# Thermal desorption missed by accelerated-flux molecular dynamics

**Problem.** A surface covered with an etch product receives ions at flux $\Gamma$. A molecular dynamics (MD) simulation follows one impact after another with a shortened waiting time between them.

- (a) Find the number of products per ion that leave thermally at the real flux.
- (b) Find the share of this number that the simulation retains.
- (c) Find the temperature at which the thermal loss equals the simulated impact yield.
- (d) Find the effect on the removal step of an etching cycle, and a way to restore the missing loss.
- (e) Evaluate the results for a model of GaCl-covered GaAs at 450 K.

## Premises and conventions

**P1. Sites.** The surface has $n_s$ equivalent sites per unit area, each empty or holding one product unit. The occupied fraction is the coverage $\theta$. A cell of area $A$ has $N_s=n_sA$ sites and holds $N=n_s\theta A$ products. Yields count product units per incident ion. No product is formed or readsorbed during the bombardment.

**P2. Thermal desorption.** Between impacts the surface is at temperature $T$. Each product leaves independently of the others and of its own past, with probability $k_d\,dt$ in a time $dt$, where

$$k_d=\nu\exp\left(-\frac{E_d}{k_BT}\right). \tag{1}$$

Here $k_B$ is the Boltzmann constant. The prefactor $\nu$ and the barrier $E_d>0$ depend on neither coverage nor temperature.

**P3. Arrivals.** Ions arrive as a Poisson process of constant flux $\Gamma$ (ions per unit area and time). The arrival rate on the cell is $\lambda=\Gamma A$.

**P4. Impacts.** An impact is treated as instantaneous. It removes on average $Y>0$ products, including those released by the local heating that it causes, and leaves the surface at temperature $T$. The impact yield $Y$ may depend on coverage, but at fixed coverage it depends on neither $T$ nor the flux.

**P5. Simulation.** The simulation obeys P1, P2 and P4 on the same cell, but launches the ions at fixed intervals $t_{\mathrm{MD}}$, shorter than the real mean interval.

Angle brackets denote averages over the length of the gap between two impacts.

## (a) Thermal loss per ion

**Step 1. Loss during a gap of given length.** Let $P(t)$ be the probability that a product present just after an impact is still present a time $t$ later, no further ion having arrived. By P2, $P(t+dt)=P(t)(1-k_d\,dt)$. Hence

$$\frac{dP}{dt}=-k_dP,\qquad P(0)=1,\qquad P(t)=e^{-k_dt}.$$

Each of the $N$ products present at the start has therefore left with probability $1-e^{-k_dt}$. Expectation values add, so the mean loss is

$$\Delta N(t)=N\left(1-e^{-k_dt}\right). \tag{2}$$

**Step 2. Distribution of the gaps.** By P3 the probability that no ion reaches the cell during a time $t$ is $e^{-\lambda t}$. The probability density of the gap length is minus the derivative of this function. The density and its mean are

$$w(t)=\lambda e^{-\lambda t},\qquad \tau=\int_0^\infty t\,w(t)\,dt=\frac{1}{\Gamma A}. \tag{3}$$

**Step 3. Average over the gaps.** One gap follows each ion, so the thermal loss per ion is the average of (2) with the weight (3):

$$\langle\Delta N\rangle=N\int_0^\infty\lambda e^{-\lambda t}\left(1-e^{-k_dt}\right)dt=N\left(1-\frac{\lambda}{\lambda+k_d}\right).$$

In terms of the dimensionless gap $x$ this is

$$\langle\Delta N\rangle=\frac{Nx}{1+x},\qquad x=k_d\tau=\frac{k_d}{\Gamma A}. \tag{4}$$

**Step 4. Slowly changing coverage.** A gap removes on average the fraction $x/(1+x)$ of the products, and an impact removes the fraction $Y/N$. The coverage is called slowly changing when both fractions are small:

$$x\ll1,\qquad \frac{Y}{N}\ll1. \tag{5}$$

A single value of $\theta$ then describes an impact and the gap after it. To first order in $x$, equation (4) gives the thermal yield $Y_{\mathrm{th}}=Nx$. With $N=n_s\theta A$ and $x=k_d/(\Gamma A)$ the cell area cancels:

$$\boxed{Y_{\mathrm{th}}=\frac{n_s\theta\,\nu}{\Gamma}\exp\left(-\frac{E_d}{k_BT}\right)} \tag{6}$$

The numerator $n_s\theta k_d$ counts products per unit area and time, and $\Gamma$ counts ions per unit area and time, so (6) is a number of products per ion. The two channels remove different products, and the total yield is $Y+Y_{\mathrm{th}}$.

The error of the first-order step follows by subtracting (4) from $Nx$:

$$\frac{Y_{\mathrm{th}}-\langle\Delta N\rangle}{Y_{\mathrm{th}}}=\frac{x}{1+x}<x. \tag{7}$$

Evenly spaced ions give the same first-order result. Their loss per gap is $N(1-e^{-x})$ by (2), and integration of $1-y\le e^{-y}\le1$ over $y$ from $0$ to $x$ gives

$$x-\frac{x^2}{2}\le1-e^{-x}\le x. \tag{8}$$

**Step 5. The coverage to be inserted.** Let $\theta_+$ be the coverage at the start of a gap. The time average over many such gaps is the mean time integral of the coverage divided by the mean gap length:

$$\bar\theta=\frac{\theta_+}{\tau}\left\langle\int_0^te^{-k_dt'}dt'\right\rangle=\frac{\theta_+}{k_d\tau}\left\langle1-e^{-k_dt}\right\rangle=\frac{\theta_+}{1+x}.$$

Equation (4), with $N=n_s\theta_+A$, can then be written $\langle\Delta N\rangle=n_s\bar\theta k_d/\Gamma$. Thus (6) holds at any $x$ if $\theta$ is read as $\bar\theta$, and the error (7) comes from using the initial coverage in its place.

The mean coverage met by the next ion is

$$\theta_+\left\langle e^{-k_dt}\right\rangle=\theta_+\frac{\lambda}{\lambda+k_d}=\bar\theta.$$

The thermal channel and the impacts therefore act on the same mean coverage, which justifies comparing $Y_{\mathrm{th}}$ and $Y$ at one value of $\theta$.

## (b) The share retained by the simulation

**Step 6. The simulated flux.** By P5 one ion strikes the area $A$ in each interval $t_{\mathrm{MD}}$. The simulated flux and the acceleration factor $a$ are

$$\Gamma_{\mathrm{MD}}=\frac{1}{At_{\mathrm{MD}}},\qquad a=\frac{\Gamma_{\mathrm{MD}}}{\Gamma}=\frac{\tau}{t_{\mathrm{MD}}}>1. \tag{9}$$

**Step 7. Thermal loss in the simulation.** Put $t=t_{\mathrm{MD}}$ in (2) and use $k_dt_{\mathrm{MD}}=x/a$. The upper bound in (8) gives

$$Y_{\mathrm{th}}^{\mathrm{MD}}=N\left(1-e^{-x/a}\right)\le\frac{Nx}{a}=\frac{Y_{\mathrm{th}}}{a}. \tag{10}$$

The lower bound in (8) shows that the two sides agree to first order in $x$. To that order the simulation retains the share $1/a$ of the thermal loss and misses

$$Y_{\mathrm{th}}-Y_{\mathrm{th}}^{\mathrm{MD}}=Y_{\mathrm{th}}\left(1-\frac1a\right). \tag{11}$$

By P4 the impact yield is the same at both fluxes. The simulation therefore counts $Y+Y_{\mathrm{th}}^{\mathrm{MD}}$ products per ion, which differs from $Y$ by a relative amount of at most $Y_{\mathrm{th}}/(aY)$. When this amount is small, the simulated yield can be identified with $Y$, and (6) is the term to be added to it.

A run of $M$ impacts lasts $Mt_{\mathrm{MD}}$, and the cell holds at most $N_s$ products. The expected number of thermal events in the whole run thus obeys

$$n_{\mathrm{ev}}\le MN_sk_dt_{\mathrm{MD}}. \tag{12}$$

By Markov's inequality the same bound holds for the probability that the run contains one or more such events.

## (c) The crossover temperature

**Step 8. Equality of the two yields.** Divide (6) by $Y$ at the same coverage and collect the factors that do not depend on temperature:

$$r(T)=\frac{Y_{\mathrm{th}}}{Y}=\exp\left(L-\frac{E_d}{k_BT}\right),\qquad L=\ln\frac{\nu n_s\theta}{\Gamma Y}. \tag{13}$$

By P2 and P4, $L$ is constant at fixed coverage and flux, so

$$\frac{d\ln r}{dT}=\frac{E_d}{k_BT^2}>0.$$

The ratio rises monotonically from $0$ as $T\to0$ towards $e^L$ as $T\to\infty$. For $L\le0$ it stays below 1 at every finite temperature. For $L>0$, that is $\nu n_s\theta>\Gamma Y$, it passes through 1 once. Setting the exponent in (13) to zero gives $E_d/(k_BT_\times)=L$, or

$$\boxed{T_\times=\frac{E_d}{k_B\ln\left[\nu n_s\theta/(\Gamma Y)\right]}} \tag{14}$$

Impacts remove more product than thermal desorption below $T_\times$, and less above it. The thermal share of the total yield is

$$f=\frac{Y_{\mathrm{th}}}{Y+Y_{\mathrm{th}}}=\frac{r}{1+r}. \tag{15}$$

Since $x=Y_{\mathrm{th}}/N=rY/N$, the two conditions (5) coincide at the crossover. Equations (6) and (14) are thus established under P1–P4 and (5), with the further condition $L>0$ for (14). Reading $Y$ as the simulated yield requires in addition P5 and $r/a\ll1$.

**Step 9. Width of the crossover.** Solving (13) for the temperature at which the ratio has a prescribed value $\rho<e^L$ gives

$$T_\rho=\frac{E_d}{k_B(L-\ln\rho)}=\frac{T_\times}{1-(\ln\rho)/L}. \tag{16}$$

For $L>\ln10$, the ratio rises from $1/10$ to $10$ over the interval

$$\Delta T=T_\times\left(\frac{L}{L-\ln10}-\frac{L}{L+\ln10}\right)=T_\times\frac{2L\ln10}{L^2-(\ln10)^2}. \tag{17}$$

**Step 10. Dependence on the parameters.** The logarithm of (14) is $\ln T_\times=\ln(E_d/k_B)-\ln L$. By (13), $L$ increases by one unit per unit increase of $\ln\nu$, and decreases by one unit per unit increase of $\ln\Gamma$ or $\ln Y$. Hence

$$\frac{\partial\ln T_\times}{\partial\ln E_d}=1,\qquad \frac{\partial\ln T_\times}{\partial\ln\Gamma}=\frac{\partial\ln T_\times}{\partial\ln Y}=-\frac{\partial\ln T_\times}{\partial\ln\nu}=\frac1L. \tag{18}$$

A small relative change of the barrier moves $T_\times$ by $L$ times as much as the same relative change of flux, yield or prefactor.

The simulation has its own crossover, found by replacing $\Gamma$ with $a\Gamma$. This lowers $L$ by $\ln a$, so that for $\ln a<L$

$$T_\times^{\mathrm{MD}}=\frac{E_d}{k_B(L-\ln a)}>T_\times. \tag{19}$$

Between $T_\times$ and $T_\times^{\mathrm{MD}}$, thermal desorption is the larger channel at the real flux while impacts are the larger channel in the simulation. For $\ln a\ge L$ this disagreement holds at all temperatures above $T_\times$.

## (d) The removal step of a cycle

**Step 11. Decay of the coverage.** To follow the coverage through a whole step, add one premise.

**P6. Linear impact yield.** Each impact on the cell removes any given product with the same probability $q$, whatever the coverage and the earlier history. Then $Y=qN=Y_1\theta$, where $Y_1=qN_s$ is the yield at full coverage.

The number $m$ of ions arriving in a time $t$ has a Poisson distribution of mean $\lambda t$. A product escapes all of them with probability

$$\sum_{m=0}^\infty e^{-\lambda t}\frac{(\lambda t)^m}{m!}(1-q)^m=e^{-\lambda t}e^{(1-q)\lambda t}=e^{-k_it},$$

where $k_i=q\lambda=Y_1\Gamma/n_s$ is the impact removal rate per product. Thermal desorption acts independently, so the two survival probabilities multiply. From an initial coverage $\theta_0$, the mean coverage is

$$\theta(t)=\theta_0e^{-(k_i+k_d)t}. \tag{20}$$

This step did not use (5). Under P6 the coverage also cancels from (13) and (14):

$$r=\frac{n_sk_d}{\Gamma Y_1}=\frac{k_d}{k_i},\qquad T_\times=\frac{E_d}{k_B\ln\left[\nu n_s/(\Gamma Y_1)\right]}. \tag{21}$$

One ratio and one crossover temperature therefore apply throughout the step.

**Step 12. Amount removed and dose required.** The number of products per unit area that have left thermally by the time $t$ is

$$\int_0^tk_dn_s\theta(t')\,dt'=n_s\theta_0\frac{k_d}{k_i+k_d}\left[1-e^{-(k_i+k_d)t}\right]. \tag{22}$$

The number removed by impacts is the same expression with $k_i$ in the numerator. The thermal share is $k_d/(k_i+k_d)=f$ at every time, in agreement with (15). The sum of the two amounts tends to $n_s\theta_0$ whatever the value of $k_d$. Agreement between simulation and real process on the amount removed by a saturated step is therefore no test of the thermal channel.

The ion dose $D=\Gamma t$ needed to approach saturation does depend on $k_d$. In terms of the dose, (20) reads

$$\theta=\theta_0\exp\left[-\frac{Y_1(1+r)D}{n_s}\right].$$

The coverage falls to a fraction $\varepsilon$ of its initial value at

$$D_\varepsilon=\frac{n_s\ln(1/\varepsilon)}{Y_1(1+r)}=\frac{D_\varepsilon^{(0)}}{1+r}. \tag{23}$$

Here $D_\varepsilon^{(0)}=n_s\ln(1/\varepsilon)/Y_1$ is the dose predicted from the simulated impact yield with no thermal loss. That prediction is too large by the factor $1+r$.

**Step 13. Restoring the loss.** After each simulated impact, draw a gap length $t$ from the density (3) and delete each product with probability $1-e^{-k_dt}$. The mean number deleted is the integral of Step 3, so the procedure reproduces (4). By (10), the thermal loss that the dynamics adds to this is at most $Y_{\mathrm{th}}/a$ per ion.

A second way to restore (6) is to run the simulation at a higher temperature $T'$, chosen so that $k_d(T')=a\,k_d(T)$. By (1) this requires

$$\frac{1}{T'}=\frac1T-\frac{k_B}{E_d}\ln a, \tag{24}$$

which has a positive solution when $\ln a<E_d/(k_BT)$. Now let another first-order process have the form (1) with barrier $E_2$. Heating multiplies its rate by

$$\exp\left[\frac{E_2}{k_B}\left(\frac1T-\frac1{T'}\right)\right]=a^{E_2/E_d},$$

while the time per ion is divided by $a$. As in Step 5, its count per ion is the product of the rate, the time per ion and the time-averaged number of its reactant units on the cell. At the same time-averaged coverage of that reactant, the count is therefore $a^{E_2/E_d-1}$ times the real one. At unchanged time-averaged coverages, a single raised temperature thus cannot restore two processes with different barriers.

## (e) Numerical illustration: GaCl-covered GaAs at 450 K

The model surface carries GaCl as its sole product, and each yield counts GaCl units. Premises P1–P6 apply. All parameters in the table are assumed, so the results belong to the model and are not measured properties of GaAs.

| Assumed parameter | Value |
|---|---|
| Site density $n_s$ | 6 × 10¹⁴ cm$^{-2}$ |
| Coverage $\theta$ | 0.5 |
| Prefactor $\nu$ | 10¹³ s$^{-1}$ |
| Desorption barrier $E_d$ | 1.2 eV |
| Real ion flux $\Gamma$ | 10¹⁵ cm$^{-2}$ s$^{-1}$ |
| Impact yield at full coverage $Y_1$ | 0.1 |
| Cell area $A$ | 10 nm$^2$ |
| Simulated interval $t_{\mathrm{MD}}$ | 5 ps |
| Impacts in the run $M$ | 1000 |

**Thermal yield.** At 450 K the thermal energy is $k_BT$ = 38.8 meV, so $E_d/(k_BT)$ = 30.95. Equation (1) gives $k_d$ = 0.364 s$^{-1}$. Equation (6) then gives

$Y_{\mathrm{th}}$ = **0.109** GaCl per ion,

against an impact yield $Y=Y_1\theta$ = 0.050. The total yield is 0.159, the ratio is $r$ = 2.18, and the thermal share is $f$ = 0.686.

**Check of the conditions.** The cell holds $N$ = 30 products on 60 sites, and the real mean gap is $\tau$ = 10 ms. Hence $x$ = 0.00364 and $Y/N$ = 0.00167. Both are below $1/100$, so the coverage changes slowly in the sense of (5). By (7), the first-order formula exceeds the average (4) by less than one part in a hundred.

**What the simulation sees.** Equation (9) gives $\Gamma_{\mathrm{MD}}$ = 2.0 × 10²⁴ cm$^{-2}$ s$^{-1}$ and $a$ = 2.0 × 10⁹. By (10), the simulated thermal loss is at most 5.45 × 10⁻¹¹ products per ion. Its size relative to $Y$ is at most $r/a$ = 1.09 × 10⁻⁹, which permits the identification of the simulated yield with $Y$. By (12), the probability of finding a thermal desorption event anywhere in the run is at most 1.1 × 10⁻⁷.

**Crossover.** Equation (13) gives $L$ = 31.73, which is positive, and (14) gives

$T_\times$ = **439 K**.

The surface at 450 K lies above the crossover, in agreement with $r>1$. By (16) and (17), the ratio rises from $1/10$ at 409 K to $10$ at 473 K, an interval of 64 K. The crossover (19) at the simulated flux lies at 1351 K, and compensation by heating according to (24) would need $T'$ = 1461 K.

Over a range of several hundred kelvin, thermal desorption removes nearly all of the product at the real flux and almost none of it in the simulation. The figure shows the thermal share (15) against temperature at the real flux $\Gamma$ and at the simulated flux $a\Gamma$, for $a$ = 2.0 × 10⁹, $E_d$ = 1.2 eV and the other tabulated parameters, with $\theta$ read as the time-averaged coverage of Step 5. The first curve rises steeply through $1/2$ at $T_\times$ = 439 K, whereas the second rises more gradually and reaches that value only at $T_\times^{\mathrm{MD}}$ = 1351 K.

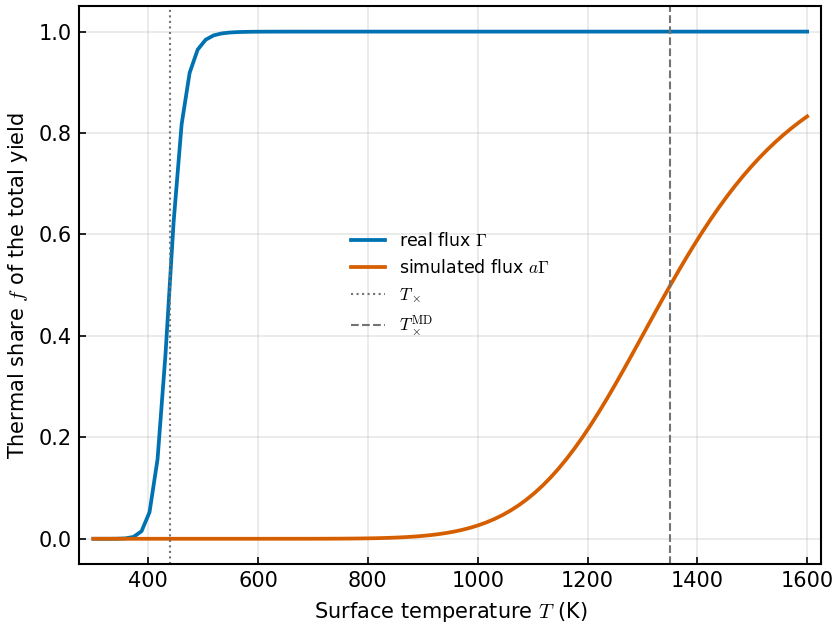

**Dependence on the assumed barrier.** Raising $E_d$ by an assumed 0.1 eV moves $T_\times$ to 476 K and lowers $r$ at 450 K to 0.165. Impacts would then be the larger channel, so the order of the two channels at this temperature rests on the value assumed for the barrier.

**Removal step.** With the tabulated barrier, take a residual fraction $\varepsilon$ = 0.01. The impact yield alone predicts a dose $D_\varepsilon^{(0)}$ = 2.76 × 10¹⁶ cm$^{-2}$, which takes 27.6 s at the real flux. With thermal desorption, (23) gives $D_\varepsilon$ = 8.69 × 10¹⁵ cm$^{-2}$, reached in 8.69 s. For this model surface at 450 K, the uncorrected simulation misses the fraction 0.686 of the GaCl loss per ion and overestimates the required dose by a factor of 3.18.